1. What is assumed, and what a pair is

H is a real, spin-free electronic Hamiltonian at fixed nuclei, represented in a finite basis of real orthonormal orbitals. The reference |0⟩ is a normalised closed-shell determinant with energy E₀ = ⟨0|H|0⟩. It is a Hartree–Fock determinant, so Brillouin's theorem holds: H has no matrix element between |0⟩ and a single excitation. The letters i, j, k, l label doubly occupied spatial orbitals.

Orthonormal singlet configurations Φ_r, with real amplitudes c_r, span the single and double excitations. Sort them by their holes. The pair P = (ij), with i ≤ j and counted once, holds all doubles with one hole in i and one in j, whatever the spin coupling of the holes. The singles out of i are put into the pair (ii). The pair function ψ_P is the sum of c_r Φ_r over the pair, and ψ = Σ_P ψ_P. Different pairs contain different configurations, so the ψ_P are orthogonal to each other and to |0⟩. Write

n_P = ⟨ψ_P|ψ_P⟩,  b_P = ⟨ψ_P|H|0⟩,  A_PQ = ⟨ψ_P|H − E₀|ψ_Q⟩ = A_QP.

2. Which part of the CI energy needs repair

Configuration interaction (CI) with singles and doubles minimises the Rayleigh quotient of |0⟩ + ψ. With E₀ subtracted, this is

F_CI = (2 Σ_P b_P + Σ_PQ A_PQ)/(1 + Σ_Q n_Q).  (1)

Apply it to M non-interacting copies of a two-electron system. Let each copy have one double excitation, with excitation energy ω > 0 and coupling β ≠ 0 to the reference. With the amplitude c on every copy,

F_CI = M(2βc + ωc²)/(1 + Mc²).

In the variable y = √M c this is the Rayleigh quotient of a 2 × 2 matrix with diagonal elements 0 and ω and off-diagonal element √M β. Its minimum is the lower eigenvalue,

F_CI = [ω − √(ω² + 4Mβ²)]/2.  (2)

For large M this grows in magnitude as √M, whereas the correlation energy of independent copies is M times the value at M = 1. The numerator has the right proportionality to M. The denominator is at fault, because it divides the energy of each copy by a norm that contains the excitations of all copies. With 1 + c² in its place the quotient would be M times that of one copy.

3. What is defined, and where the 1/4 comes from

Give each pair its own denominator. The coupled pair functional (CPF) is defined by

F = Σ_P 2b_P/N_P + Σ_PQ A_PQ/√(N_P N_Q),
N_P = 1 + Σ_Q T_PQ n_Q,  (3)

and the energy is E = E₀ + F at a stationary point of F. The square root keeps the second sum symmetric in P and Q, and it reduces to the common denominator when all N_P agree.

The weights T_PQ decide which excitations enter the norm of P. Choose them proportional to the number of coincidences between the hole labels of P = (ij) and Q = (kl). For P = Q = (ii) there are four coincidences. A single two-electron system must keep its full norm 1 + n_P, and this fixes the constant:

T_PQ = (δ_ik + δ_il + δ_jk + δ_jl)/4.  (4)

T is symmetric and has no negative element, so N_P ≥ 1. For distinct i, j, k its values are 1 between (ii) and itself, 1/2 between (ii) and (ij), 1/2 between (ij) and itself, and 1/4 between (ij) and (ik). Pairs with no orbital in common have T_PQ = 0.

4. The denominators must be differentiated too

Split the functional as F = Σ_P f_P, with

f_P = 2b_P/N_P + Σ_Q A_PQ/√(N_P N_Q).

At fixed b and A one finds ∂F/∂N_P = −f_P/N_P. In the second sum of (3) the square root supplies a factor −1/2, and this is doubled because P labels both a row and a column of the symmetric array A. For an amplitude c_r in the pair R, ∂N_P/∂c_r = 2T_PR c_r. The chain rule gives

(1/2) ∂F/∂c_r = ⟨Φ_r|H|0⟩/N_R + Σ_Q ⟨Φ_r|H − E₀|ψ_Q⟩/√(N_R N_Q) − c_r Σ_P T_PR f_P/N_P.

Set this to zero and multiply by N_R:

⟨Φ_r|H|0⟩ + Σ_Q √(N_R/N_Q) ⟨Φ_r|H − E₀|ψ_Q⟩ = Δ_R c_r,
Δ_R = N_R Σ_P T_PR f_P/N_P.  (5)

No property of (4) was used, so two other choices of T can be read off.

T = 1 means that every element equals 1; it does not mean the unit matrix. All N_P are then 1 + Σ_Q n_Q, the functional (3) becomes (1), and Δ_R = F. Equation (5) is the CI eigenvalue equation.

T = 0 gives N_P = 1 and Δ_R = 0. The functional is quadratic and (5) is the linear system ⟨Φ_r|H|0⟩ + ⟨Φ_r|H − E₀|ψ⟩ = 0. This is the coupled electron pair approximation CEPA(0).

5. Separability takes two steps

Let H = H_X + H_Y for two closed-shell fragments X and Y, each term conserving the electron number and spin of its fragment. Let every orbital, occupied or virtual, belong to one fragment, so that |0⟩ is the product of |0_X⟩ and |0_Y⟩. Call a configuration local if all its holes and particles lie on one fragment, and mixed otherwise.

The first step is to evaluate F with the mixed amplitudes set to zero. For P on X and Q on Y there is no common orbital, so T_PQ = 0 and each N_P contains norms from its own fragment alone. For the same P and Q, A_PQ = 0: the term with H_X contains the overlap of |0_Y⟩ with an excitation of Y, and the term with H_Y contains the corresponding overlap on X. For P and Q both on X, H_Y contributes its reference energy, which cancels its share of E₀. Hence

F = F_X + F_Y.  (6)

The second step is to show that zero mixed amplitudes satisfy (5). The right side vanishes with c_r, so the left side must vanish too. A mixed configuration that transfers electrons between the fragments has no matrix element with |0⟩ or with a local configuration, by conservation of the electron numbers. The remaining mixed configurations are built from products of a single excitation X′ on X and a single excitation Y′ on Y. They do not couple to |0⟩, since neither H_X nor H_Y acts on both fragments. Their coupling to a local function ψ_Q on X is

⟨X′|ψ_Q⟩ ⟨Y′|H_Y|0_Y⟩.

The first factor need not vanish when ψ_Q contains singles. The second vanishes by Brillouin's theorem, and the same holds with X and Y exchanged. This is where the Hartree–Fock premise is used.

Stationary points of F_X and F_Y therefore combine into a stationary point of F, and the energies add. Repeating the argument covers any number of fragments.

6. In what sense localised pairs are treated exactly

Let each of the non-interacting fragments hold two electrons, in one occupied orbital i. The fragment has the single pair P = (ii), and T_PP = 1 gives

F_X = (2b_P + A_PP)/(1 + n_P).

This is the Rayleigh quotient of |0_X⟩ + ψ_P minus the reference energy. Because the singles were placed in (ii), they share this denominator with the doubles. Two electrons admit no higher excitation, so the trial functions cover, up to a factor, every singlet that overlaps |0_X⟩. If the lowest singlet has such an overlap, the minimum of F_X is its full CI correlation energy. By (6), CPF then gives the full CI energy of the whole assembly in the given basis. The premise is that the pairs do not interact, which is more than having localised orbitals.

7. Why a pair (ij) counts its own norm with weight 1/2

With the weights (4), the result of comment 6 survives any orthogonal mixing of the occupied orbitals when the two-electron fragments are identical. To see this, let ψ′ and ψ″ be the singles and doubles parts of ψ, and introduce the hole operator L_kl = 2δ_kl − Σ_σ a†_kσ a_lσ, where σ runs over both spins. For any function χ define

W_kl = ⟨ψ′|L_kl|χ⟩ + (1/2)⟨ψ″|L_kl|χ⟩.

L_kk counts the holes in k. The count is δ_ik + δ_jk for a double in P = (ij), and half of that for a single. Thus W_kk = Σ_P (1/2)(δ_ik + δ_jk)⟨ψ_P|χ⟩, and for R = (kl)

Σ_P T_RP ⟨ψ_P|χ⟩ = (W_kk + W_ll)/2.  (7)

Take for ψ the solution of comment 6, and first put χ = ψ. In local orbitals W is diagonal, because L_kl with k ≠ l moves an electron between fragments. Its diagonal elements all equal the excitation norm ν of one fragment. Mixing the occupied orbitals leaves |0⟩, ψ′ and ψ″ unchanged as functions and subjects W to an orthogonal similarity transformation, which does not change a multiple of the unit matrix. By (7), every N_R equals 1 + ν in either set of orbitals, and F keeps its value.

Next put χ = 2H|0⟩ + (H − E₀)ψ, for which ⟨ψ_P|χ⟩ = (1 + ν)f_P. The same reasoning gives one common shift Δ_R = Δ in both sets. Equation (5) then says that H|0⟩ + (H − E₀ − Δ)ψ has no component among the singles and doubles. That statement contains no pair labels, so the point remains stationary.

For two fragments with doubles norms ν_X and ν_Y and no singles, the bookkeeping can be written out. Mix the two orbitals by an angle α, so that each hole on X goes to i with amplitude cos α and to j with amplitude sin α. Then

n_ii = ν_X cos⁴α + ν_Y sin⁴α,
n_ij = 2(ν_X + ν_Y) sin²α cos²α,
N_ii = 1 + n_ii + n_ij/2 = 1 + ν_X cos²α + ν_Y sin²α.

Since T is 1/2 between (ij) and each of the three pairs, itself included, N_ij = 1 + (ν_X + ν_Y)/2. For equal norms both denominators are 1 + ν. For unequal norms N_ii depends on α, so the choice of occupied orbitals belongs to the definition of F.

8. What stationarity does for the dipole moment

In a uniform field ε the Hamiltonian is H − εμ̂, where μ̂ is the dipole operator along the field, nuclear charges included. Define μ = −dE/dε at ε = 0. Assume that the basis does not depend on the field, and that the amplitudes and the orbital rotation parameters κ are differentiable in ε. Then

dE/dε = ∂E/∂ε + Σ_r (∂F/∂c_r)(dc_r/dε) + Σ_κ (∂E/∂κ)(dκ/dε).

The middle sum vanishes by (5), so the response of the amplitudes is not needed. In the first term the N_P are constants, since they contain no Hamiltonian, while E₀ changes by −εμ₀ with μ₀ = ⟨0|μ̂|0⟩. With the orbitals fixed at their zero-field form, the dipole moment is therefore

μ_fix = μ₀ + Σ_P 2⟨ψ_P|μ̂|0⟩/N_P + Σ_PQ ⟨ψ_P|μ̂ − μ₀|ψ_Q⟩/√(N_P N_Q).  (8)

Because μ̂ is a one-electron operator, the doubles drop out of the first sum: the term linear in the amplitudes comes from the singles.

If the orbitals relax so as to satisfy the Hartree–Fock condition in the field, the last sum must be kept. That condition makes E₀ stationary in κ, but it imposes no such condition on F. Hence

μ_rel = μ_fix − Σ_κ (∂F/∂κ)(dκ/dε).  (9)

For the non-interacting pairs of comment 6, with μ̂ a sum of fragment operators, the two definitions agree. Equation (8) splits into normalised full CI expectation values, and the relaxed energy is the full CI energy at each field.

9. A four-electron model of H₂O

Represent the molecule by two equivalent O–H bonds X and Y, and leave out the lone pairs. Each bond has two electrons, one orbital o on oxygen and one orbital h on hydrogen, with a core charge +e at each site. Define q = (n_o − n_h)/2 from the two occupation numbers. The three singlets of a bond, with both electrons on O, one on each atom, and both on H, have q = 1, 0, −1.

In this basis the bond Hamiltonian H_b has the diagonal −dq + Uq² and the element −√2 t between neighbouring states. Here d is the amount by which the oxygen level lies below the hydrogen level, U is the on-site repulsion and t the hopping energy. For the molecule,

H = H_b(X) + H_b(Y) + V q_X q_Y,  μ̂ = eℓ(q_X + q_Y),

where ℓ is the projection of a bond on the bisector, directed from O towards the hydrogens. The assumed parameters are t = 3 eV, d = 4 eV, U = 4 eV, V = 1 eV and ℓ = 0.6 Å. All results below are those of this model.

Write the bonding orbital as cos(φ/2) o + sin(φ/2) h, with u = cos φ and s = sin φ. The reference, singly excited and doubly excited singlets of a bond are

G = ((1 + u)/2, s/√2, (1 − u)/2),
S = (−s/√2, u, s/√2),
D = ((1 − u)/2, −s/√2, (1 + u)/2).

The product GG has the energy E₀ = −2du + U(1 + u²) − 4ts + Vu². Setting dE₀/dφ = 0 gives the Hartree–Fock condition

d/u − 2t/s = U + V.  (10)

The left side rises monotonically from −∞ to +∞ on 0 < φ < π/2, so there is one root in that interval.

Put p = q − u and H′ = H_b + Vuq, so that H = H′(X) + H′(Y) + V p_X p_Y − Vu². The nonzero elements of p are p_SS = −u, p_DD = −2u and p_GS = p_SD = −s/√2. After d is eliminated with (10),

H′_GS = 0,  H′_GD = Us²/2,  H′_SD = √2 Uus,
ω_S = H′_SS − H′_GG = 2t/s + Us²/2,
ω_D = H′_DD − H′_GG = 4t/s + 2Uu².

10. Why the model reduces to one eigenvalue problem

H conserves the electron number and spin of each bond. As in comment 5, configurations that change these satisfy (5) with zero amplitude. F is also unchanged by exchanging the bonds, so its gradient at a symmetric point is symmetric, and it suffices to vary the amplitudes x = (x₁, x₂, x₃) of

Φ₁ = (SG + GS)/√2,  Φ₂ = (DG + GD)/√2,  Φ₃ = SS.

With i and j the two bonding orbitals, n_ii = n_jj = (x₁² + x₂²)/2 and n_ij = x₃². The weights (4) give N_ii = N_jj = N_ij = 1 + x·x/2. All three methods thus take the form

F = (2v·x + x·Kx)/(1 + g x·x),  (11)

with g = 1 for CI, g = 1/2 for CPF and g = 0 for CEPA(0). The vector v_r = ⟨Φ_r|H|0⟩ and the symmetric matrix K of H − E₀ follow from the elements in comment 9:

v = (0, Us²/√2, Vs²/2),
K₁₁ = ω_S + Vs²/2,  K₂₂ = ω_D,  K₃₃ = 2ω_S + Vu²,
K₁₂ = √2 Uus,  K₁₃ = Vus,  K₂₃ = Vs²/√2.

Stationarity of (11) means v + Kx = gFx. Taking the scalar product with x and comparing with (11) gives F = v·x. For g > 0 these two equations say that (1, √g x) is an eigenvector, with eigenvalue gF, of the 4 × 4 matrix made by bordering K with a first row and column (0, √g v). We take the lowest eigenvalue. For every g, including zero, x = −(K − gF)⁻¹v, with gF multiplying the unit matrix.

At V = 0 the amplitude x₃ decouples. For g = 1/2 the remaining 3 × 3 block is the matrix of H_b in the states G, S, D, less its reference energy. F is then twice the correlation energy of one bond, as comment 6 requires.

Since μ̂ − μ₀ = eℓ(p_X + p_Y) and μ₀ = 2eℓu, equation (8) becomes

μ_fix = eℓ[2u + (2m·x + x·Bx)/(1 + g x·x)],  (12)

with m = (−s, 0, 0) and the symmetric matrix B given by B₁₁ = −u, B₂₂ = B₃₃ = −2u, B₁₂ = −s/√2, B₁₃ = −s and B₂₃ = 0.

For the relaxed moment, note that a field along the bisector replaces d by d + eℓε. Equation (10) then holds at each field, so v and K as written depend on d through φ alone. Differentiating (10) gives dφ/dd = −1/(ds/u + 2tu²/s²), and dE₀/dd = −2u because E₀ is stationary in φ. With v′ and K′ the derivatives with respect to φ, and x held fixed because F is stationary,

μ_rel = eℓ[2u + (2v′·x + x·K′x)/((1 + g x·x)(ds/u + 2tu²/s²))].  (13)

In both places ds/u is the product of d and s, divided by u.

11. The numbers

Equation (10) gives u = 0.3507 and a Hartree–Fock moment μ₀ = 2.0212 D (debye). The CPF amplitudes are x₁ = 0.0389, x₂ = −0.181 and x₃ = −0.0203, and the common denominator is 1.0174. The term linear in the singles contributes -0.2062 D to the total change μ_fix − μ₀ = -0.2431 D. Equations (11) to (13) give

CI: F = -0.4506 eV, μ_fix = 1.7907 D, μ_rel = 1.7950 D
CPF: F = -0.4582 eV, μ_fix = 1.7781 D, μ_rel = 1.7868 D
CEPA(0): F = -0.4663 eV, μ_fix = 1.7639 D, μ_rel = 1.7777 D

Full CI for the model is the lowest eigenvalue of H among the nine products of bond singlets. It gives a correlation energy of -0.4576 eV, and its field derivative gives μ = 1.7867 D.

The CPF energy is the closest of the three to full CI, but it lies below it. The stationary value of (3) is therefore not an upper bound to the energy. With fixed orbitals, the CI moment is closer to full CI than the CPF moment is. The orbital term in (9) adds 0.0087 D to the CPF moment. With relaxed orbitals CI lies above the full CI moment and CEPA(0) below it, and the CPF value of 1.7868 D is the closest of the three.

Does CPF stay close to full CI when the correlation within the bonds becomes stronger? The plot shows F minus the full CI correlation energy as a function of U, with t = 3 eV, d = 4 eV and V = 1 eV held fixed and (10) solved anew at each U. As U grows, CI (g = 1) rises above full CI and CEPA(0) (g = 0) falls below it, while CPF (g = 1/2), which would be exact at V = 0, stays much closer than either.

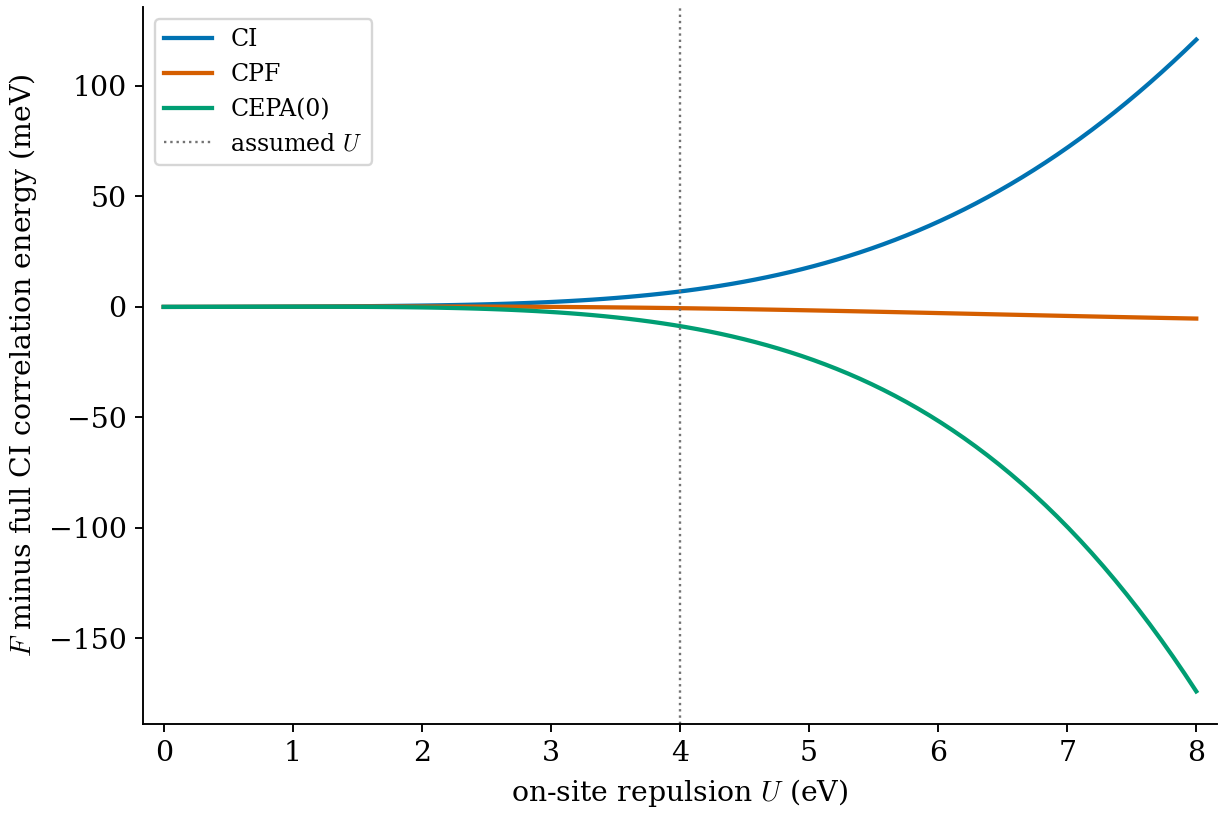

